Charge, spin and bond-order waves in the half-filled extended Hubbard chain

Model and conventions

Take a ring of N sites with one orthonormal orbital and one electron per site. N is even and tends to infinity, and the lattice spacing is 1. The Hamiltonian is

H = −t Σ [c†(j,σ) c(j+1,σ) + h.c.] + U Σ n(j,↑) n(j,↓) + V Σ n(j) n(j+1),   (1)

with sums over sites j and, in the first term, spins σ. Here n(j,σ) = c†(j,σ) c(j,σ) and n(j) = n(j,↑) + n(j,↓). We assume t > 0, U ≥ 0 and V > 0.

We work in Hartree–Fock theory at zero temperature. The determinants have N/2 orbitals of each spin, a period of two sites and real bond orders:

⟨n(j,σ)⟩ = 1/2 + (−1)ʲ s(σ) m,
⟨c†(j,σ) c(j+1,σ)⟩ = p + (−1)ʲ b.

Thus p is the mean bond order per spin. Three waves compete:

• Charge-density wave (CDW): m ≠ 0, b = 0, s(↑) = s(↓) = 1.
• Spin-density wave (SDW): m ≠ 0, b = 0, s(↑) = 1, s(↓) = −1.
• Bond-order wave (BOW): m = 0, b ≠ 0.

The first two are called site waves. The CDW and the BOW use the same orbitals for both spins and are closed-shell singlets. A shift by one site reverses m and b, so the amplitude of each wave is taken positive. All integrals run over k from 0 to π/2.

Problem 1. The energy of a determinant

Find the energy per site w in terms of p, m and b.

Solution. By Wick's theorem the on-site term factorises into ⟨n(j,↑)⟩⟨n(j,↓)⟩. The neighbour term is ⟨n(j)⟩⟨n(j+1)⟩ minus an exchange part, the squared bond order summed over both spins. Terms proportional to (−1)ʲ cancel in the sum over sites.

Hopping then contributes −4tp per site, and exchange contributes −2·V(p² + b²). The density products give

CDW: U(1/4 + m²) + V(1 − 4·m²),
SDW: U(1/4 − m²) + V.

Both cases are covered by

w = U/4 + V − 4tp − 2·V(p² + b²) − g m²,   (2)

with g = U for the SDW and g = 4·V − U for the CDW. The bond amplitude has the coupling 2·V, which comes entirely from exchange.

Problem 2. Bands and self-consistency

Diagonalise the Fock matrix and express p, m and b as integrals over its filled band.

Solution. The Fock matrix is the derivative of the total energy with respect to the density matrix. Its element between sites j and j+1 is −[t′ + (−1)ʲ δ], and its diagonal element is U/2 + 2·V − (−1)ʲ s(σ) Δ, where

t′ = t + Vp,   δ = Vb,   Δ = g m.   (3)

Drop the constant U/2 + 2·V. The alternating terms couple the plane wave exp(ikj)/√N to the one at k + π. For each k between −π/2 and π/2 the spin-up block in this pair of states is

f(k) = −Δ τ₁ − 2δ sin k τ₂ − 2t′ cos k τ₃,

where τ₁, τ₂, τ₃ are the Pauli matrices. Its eigenvalues are ±ω(k), with

ω(k) = √(4t′² cos²k + Δ² + 4δ² sin²k).

A determinant with one occupied orbital in each block is described by the unit vectors u(k) = ⟨τ⟩. We take u₁ and u₃ even in k and u₂ odd. For spin down, u₁ is multiplied by s(↓). The operators that multiply t′, Δ and δ in f(k) give

p = (1/π) ∫ u₃ cos k dk,   m = (1/π) ∫ u₁ dk,   b = (1/π) ∫ u₂ sin k dk.   (4)

Filling the lower band sets u = (Δ, 2δ sin k, 2t′ cos k)/ω, so that

p = (2t′/π) ∫ cos²k dk/ω,   m = (Δ/π) ∫ dk/ω,   b = (2δ/π) ∫ sin²k dk/ω.   (5)

Equations (3) and (5) close the problem. The uniform solution Δ = δ = 0 has p = 1/π and the energy

w₀ = U/4 + V − 4t/π − 2·V/π².

Problem 3. The two site waves

Show that a site wave exists for every g > 0, and find where the CDW and the SDW cross.

Solution. Put δ = 0. The smallest value of ω is Δ, which is therefore the half-gap. Dividing Δ = g m by Δ gives the gap equation

1 = (g/π) ∫ dk/√(4t′² cos²k + Δ²).   (6)

It has no solution for g ≤ 0, so the CDW needs U < 4·V. For g > 0 define z = Δ/(2t′) and

I(z) = ∫ dk/√(cos²k + z²),   C(z) = ∫ cos²k dk/√(cos²k + z²).

Then p = C/π and m = zI/π. With t′ = t + VC/π, equation (6) becomes

g = 2πt/I + 2·V C/I.   (7)

As z grows from zero, 1/I rises from 0 to infinity. The ratio C/I is the mean of cos²k with the weight 1/√(cos²k + z²). It starts at zero and also rises, because a larger z moves relative weight towards larger cos²k. Hence (7) has a single root z for each g > 0.

Equation (7) contains U through g alone, and so does w − w₀. At fixed t and V both site waves therefore have the energy w₀ + ε(g), with one and the same function ε. Since w is stationary with respect to the orbitals, its derivative is the explicit one in (2):

dε/dg = −m² < 0,   with ε → 0 as g → 0.

Each site wave thus lies below the uniform state, and the one with the larger g lies lower. The two couplings are equal when U = 4·V − U, that is at

U = 2·V.   (8)

The CDW is lower for U < 2·V and the SDW for U > 2·V. No expansion in the couplings was used. At the crossing m is nonzero, and the slope ∂w/∂U of the lower branch jumps from 1/4 + m² to 1/4 − m². The Hartree–Fock transition is therefore of first order.

Problem 4. The bond wave

Find the gap equation of the BOW and show that it has a solution for every V > 0.

Solution. Put Δ = 0 and y = δ/t′, so that ω = 2t′ √(cos²k + y² sin²k). Define

J(y) = ∫ sin²k dk/√(cos²k + y² sin²k),
B(y) = ∫ cos²k dk/√(cos²k + y² sin²k).

Equation (5) gives p = B/π and b = yJ/π. The condition δ = Vb becomes

1 = V J(y)/(πt′).   (9)

Inserting t′ = t + VB/π turns this into

J(y) − B(y) = πt/V.   (10)

The left side diverges as y → 0 and vanishes at y = 1, so by continuity there is a root between them. Because δ < t′, the smallest ω lies at k = π/2, and the half-gap is 2δ.

U appears in neither (9) nor (10). Every site holds half an electron of each spin, so the on-site repulsion adds the same U/4 to the BOW as to the uniform state. The amplitude, the gap and w − w₀ of the BOW are all independent of U.

Problem 5. Gaps at weak coupling

Find the half-gaps in the limits g → 0 for the site waves and V → 0 for the bond wave, at fixed t.

Solution. Let K and E be the complete elliptic integrals of the first and second kind with modulus κ. Writing cos²k = 1 − sin²k gives

I = K/√(1 + z²),   C = √(1 + z²) E − z² I,   with κ² = 1/(1 + z²),
J = (K − E)/κ²,   B = K − J,   with κ² = 1 − y².

By (7) and (10), weak coupling means z → 0 or y → 0, and so κ → 1. In this limit K ≃ ln(4/√(1 − κ²)) and E ≃ 1, with remainders of order (1 − κ²) ln(1 − κ²). Therefore

I ≃ ln(4/z),   J ≃ ln(4/y) − 1,   C ≃ B ≃ 1,

and p tends to 1/π. For the site waves, (6) becomes

1 = (g/(2πt′)) ln(8t′/Δ),   so   Δ ≃ 8t′ exp(−2πt′/g).   (11)

For the bond wave, (9) becomes

1 = (V/(πt′)) [ln(4t′/δ) − 1],   so   2δ ≃ 8t′ exp(−1 − πt′/V).   (12)

Since z and y are exponentially small in the inverse couplings, the remainders vanish even after division by g or V. We may therefore use t′ = t + V/π in (11) and (12).

On the line U = 2·V all three waves have the coupling 2·V, yet 2δ/Δ tends to exp(−1). The −1 in (12) comes from the factor sin²k in J, which weakens the bond wave away from k = π/2.

Problem 6. Stability of the bond wave

Show, without assuming weak coupling, that the BOW is not a local minimum of the energy and that a site wave lies below it.

Solution. For k > 0 the BOW has u = (0, sin θ, cos θ), with sin θ = 2δ sin k/ω. Rotate every such vector about the third axis by the same angle φ:

u = (sin θ sin φ, sin θ cos φ, cos θ).

By (4), p is unchanged, b becomes b cos φ, and a site amplitude m = M sin φ appears. The substitution x = cos k gives

M = (1/π) ∫ sin θ dk = y arcosh(1/y)/(π √(1 − y²)).

The integral for b has the same integrand with an extra factor sin k, so M > b. Equation (2) now yields

w(φ) − w(0) = (2·V b² − g M²) sin²φ.   (13)

We are free to choose the charge pattern or the spin pattern for m. Their couplings add up to 4·V, so the larger of them is at least 2·V. With that choice the coefficient in (13) is negative, and an arbitrarily small rotation lowers the energy. The BOW is unstable for every U ≥ 0 and V > 0.

At φ = π/2 the determinant has u₂ = 0. Among such determinants, (2) is concave in p and m. The one of lowest energy must therefore also minimise the linearised energy, which means that it fills the lower band of its own Fock matrix. By Problem 3 it is the self-consistent site wave. Hence

w(lower site wave) ≤ w(π/2) < w(BOW).

Of the three waves, the lowest is the CDW for U < 2·V and the SDW for U > 2·V. The BOW lies above both at the crossing itself.

Problem 7. The π channel of carbyne as a single band

Represent one π channel of carbyne, a straight chain of carbon atoms, by one orbital and one electron per atom. Take equal, fixed bond lengths and no coupling to other bands. Use the assumed model parameters t = 2.5 eV, U = 8 eV and V = 3 eV; all results below belong to this model.

(a) Find the three waves and order them by energy.
(b) Evaluate the two rotations of Problem 6.
(c) Follow the competition as U varies at fixed t and V.

Solution. (a) The site couplings are g = 8 eV for the SDW and g = 4 eV for the CDW. Solving (7) and (10) and inserting the roots in (2) gives:

Wave | p | m or b | t′ (eV) | half-gap (eV) | w₀ − w (meV)
SDW | 0.293 | 0.231 | 3.38 | 1.85 | 78.4
BOW | 0.318 | 0.0457 | 3.45 | 0.274 | 1.73
CDW | 0.318 | 0.0304 | 3.45 | 0.122 | 0.340

The SDW is lowest, as U > 2·V requires. The BOW comes next, then the CDW, then the uniform state.

With t′ = t + V/π = 3.45 eV, the weak-coupling forms (11) and (12) give half-gaps of 1.83 eV for the SDW, 0.273 eV for the BOW and 0.122 eV for the CDW. Each agrees with the table to within 2 percent.

(b) The BOW has y = 0.0397 and M = 0.0496. The coefficient of sin²φ in (13) is 2.71 meV per site for the rotation towards the CDW and −7.13 meV per site for the rotation towards the SDW. The first is positive and the second negative, so the BOW is a saddle point. The descending path gives the two spins different orbitals, and a spin-restricted calculation excludes it.

(c) The site waves cross at U = 6 eV. There both have m = 0.124 and a half-gap of 0.746 eV. The BOW keeps its half-gap of 0.274 eV, a fraction 0.368 of that value, to be compared with the weak-coupling limit exp(−1) = 0.368.

For the two singlet waves, note that ε(g) decreases monotonically while w − w₀ of the BOW does not depend on U. Their energies therefore cross once. Solving ε(g) = w(BOW) − w₀ gives g = 4.70 eV, which for the CDW means U = 4·V − g = 7.30 eV. Above this value the BOW is the lower of the two singlet waves.

The assumed U lies above it. A spin-restricted comparison thus selects alternating bond orders for this carbyne model, with a full gap 4δ = 0.549 eV at equal bond lengths. Once the spins may occupy different orbitals, that solution is unstable, and the SDW lies 76.7 meV per atom below it.

The three waves are compared below by their energy gain per site, w₀ − w, as U varies at t = 2.5 eV and V = 3 eV, so the highest curve belongs to the wave of lowest energy. The CDW and SDW curves cross at U = 6 eV, well above the constant gain of the BOW, 1.73 meV. The BOW overtakes the CDW at U = 7.30 eV, but at every U at least one site wave gains more.

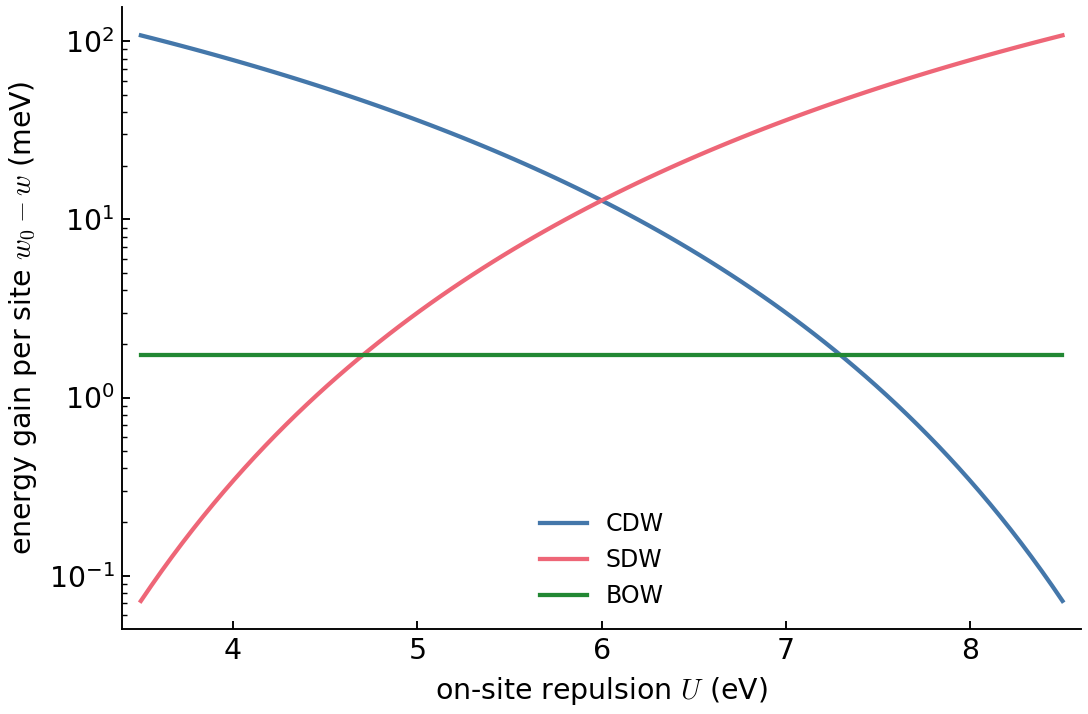

